COULOMB FACTOR IN THE STRONG-FIELD IONISATION RATE: A WRONG POWER AND ITS REPAIR

Premises

Atomic units; e is the base of natural logarithms. One nonrelativistic s electron with binding energy Iₚ = κ²/2 moves in the tail −Z/r of its core. A linearly polarised field exerts the force F cos ωt along x (dipole approximation). Define n* = Z/κ and the Keldysh parameter γ = κω/F. Far from the core the bound state is

ψ ≃ C √(κ/(4π)) (κr)^(n*) exp(−κr)/r ∝ r^(n*−1) exp(−κr).   (1)

The short-range rate w₀ belongs to a state with the same κ and C but n* = 0. Sought: the Coulomb factor Q = w/w₀ of the rate w.

The amplitude is proportional to exp(iS), with S the action along a path in imaginary time. The Coulomb tail is kept to first order in S, and the prefactor keeps its short-range value. The path is joined to (1) at a radius r₁ with max(1, n*²) ≪ κr₁ ≪ κb, where b is the exit point of the barrier.

1. The attempt (WRONG)

Put t = iτ. The Coulomb-free path leaves the origin at τ = τ₀ with |dx/dτ| = κ and comes to rest at τ = 0:

x(τ) = (F/ω²)(cosh ωτ₀ − cosh ωτ),   sinh ωτ₀ = γ,
b = x(0) = (F/ω²)(√(1 + γ²) − 1).   (2)

The tail adds δS = ∫(Z/x) dt = −iJ, taken from the point x(τ₁) = r₁ to the exit. Hence exp(iδS) = exp(J), with

J = ∫ Z dτ/x(τ)   (from 0 to τ₁)
  = n* ln{sinh[ω(τ₀ + τ₁)/2] / sinh[ω(τ₀ − τ₁)/2]}.

For r₁ ≪ b we have r₁ ≃ κ(τ₀ − τ₁), and γ drops out:

J ≃ n* ln[2κ²/(Fr₁)].   (3)

At r₁ the state (1) exceeds the short-range state by the factor (κr₁)^(n*). In the product the matching radius cancels:

(κr₁)^(n*) exp(J) = (2κ³/F)^(n*).   (4)

Multiply the rate by this factor:

w = w₀ (2κ³/F)^(n*).   (5, WRONG)

2. The symptom

Take ω → 0 and a hydrogen-like ground state: κ = Z, n* = 1, C = 2. For F ≪ κ³ the known static rates are

short range: w₀ = [C²F/(4κ)] exp[−2κ³/(3F)],
hydrogen-like (Landau–Lifshitz): w = (4κ⁵/F) exp[−2κ³/(3F)].

Line (5) gives 2κ² exp[−2κ³/(3F)]. The prefactor has lost its 1/F. The rate falls short by 2κ³/F, which is one more copy of (4).

3. The faulty line

Line (5). Expression (4) is built from a wave function and from exp(iδS), so it multiplies the amplitude. The rate is quadratic in the amplitude.

4. The mended derivation

Keep (2)–(4) and take the squared modulus:

Q₀ = (κr₁)^(2n*) exp(2J) = (2κ³/F)^(2n*).   (6)

In the hydrogen-like test the prefactor becomes (F/κ)(2κ³/F)² = 4κ⁵/F, as required.

Next comes the Coulomb correction of the trajectory, a further factor Q₁. For γ ≪ 1 the field itself pulls the electron away from the exit, so the path ending at rest serves and Q₁ = 1.

For γ ≫ 1, b ≃ κ/ω, and the quiver amplitude F/ω² ≃ b/γ is small against b. The drift energy of an electron at rest at the exit, that is, its cycle-averaged energy less the quiver energy F²/(4ω²), is then −Z/b. Direct escape needs a drift energy of at least zero, and hence an exit momentum of at least p, with

p² = 2Z/b ≃ 2n*ω.

To first order in Z, the cost of this momentum follows from the Coulomb-free weight exp(−2 Im Φ), where

Φ(p) = ½ ∫ {[p + (F/ω) sin ωt]² + κ²} dt   (from 0 to tₛ),
p + (F/ω) sin ωtₛ = iκ.

The integrand vanishes at tₛ. At p = 0, tₛ = iτ₀, the first derivative Φ′ = −b is real, and

Φ″ = tₛ + iκ dtₛ/dp = (i/ω)[arsinh γ − γ/√(1 + γ²)].

The rate therefore gains the factor exp(−p² Im Φ″). For γ ≫ 1 the bracket tends to ln 2γ − 1, so

Q₁ ≃ exp[−2n*(ln 2γ − 1)] = (2γ/e)^(−2n*).

Choose Q₁ = (1 + 2γ/e)^(−2n*) to join the two limits. The resulting interpolation for arbitrary γ is

Q = Q₀Q₁ = (2κ³/F)^(2n*) (1 + 2γ/e)^(−2n*).   (7)

For γ ≫ 1 it tends to (eκ²/ω)^(2n*), independent of F.

5. Size of the error: Fe²³⁺ in XUV light

Model the ion as one s electron outside a core of charge Z = 24, with an assumed binding energy of 2000 eV. The results are the model's. Then κ = 12.1 and n* = 1.98. The photon energy is 50 eV, so ω = 1.84. In SI units the intensity is ε₀cF²/2.

With the power n* in place of 2n*, (6) becomes √Q₀ and (7) becomes √Q. Each wrong factor thus equals the ratio of the mended rate to the wrong one.

Intensity (W/cm²): 10¹⁷ | 10¹⁸
F (atomic units): 1.69 | 5.34
γ: 13.2 | 4.17
κb: 74.2 | 63.1
Q₀, mended: 1.5 × 10¹³ | 1.5 × 10¹¹
√Q₀, wrong: 3.8 × 10⁶ | 3.9 × 10⁵
Q, mended: 1.2 × 10⁹ | 5.9 × 10⁸
√Q, wrong: 3.5 × 10⁴ | 2.4 × 10⁴

At the higher intensity the slip, carried through (7), makes the rate too small by a factor of 2.4 × 10⁴. Lowering the intensity enlarges the error, which approaches (eκ²/ω)^(n*) = 4.2 × 10⁴ for γ ≫ 1.

Taking the squared modulus in (6) doubles the logarithm of each Coulomb factor, as the plot of the mended and wrong factors against intensity shows for Z = 24, Iₚ = 2000 eV and a photon energy of 50 eV. As the intensity falls, Q₀ and √Q₀ grow as powers of F, while the trajectory correction in (7) makes Q and √Q level off. The curve √Q is also the ratio of the mended rate to the wrong one, and it approaches the marked limit (eκ²/ω)^(n*) from below.

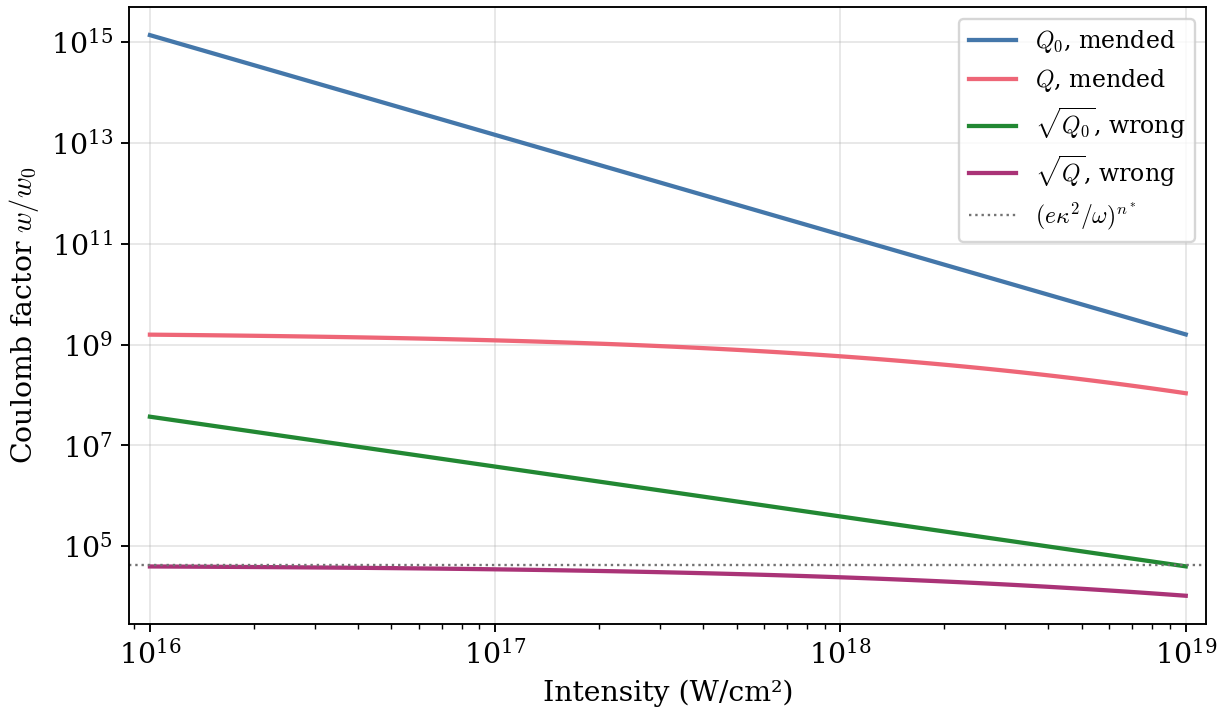

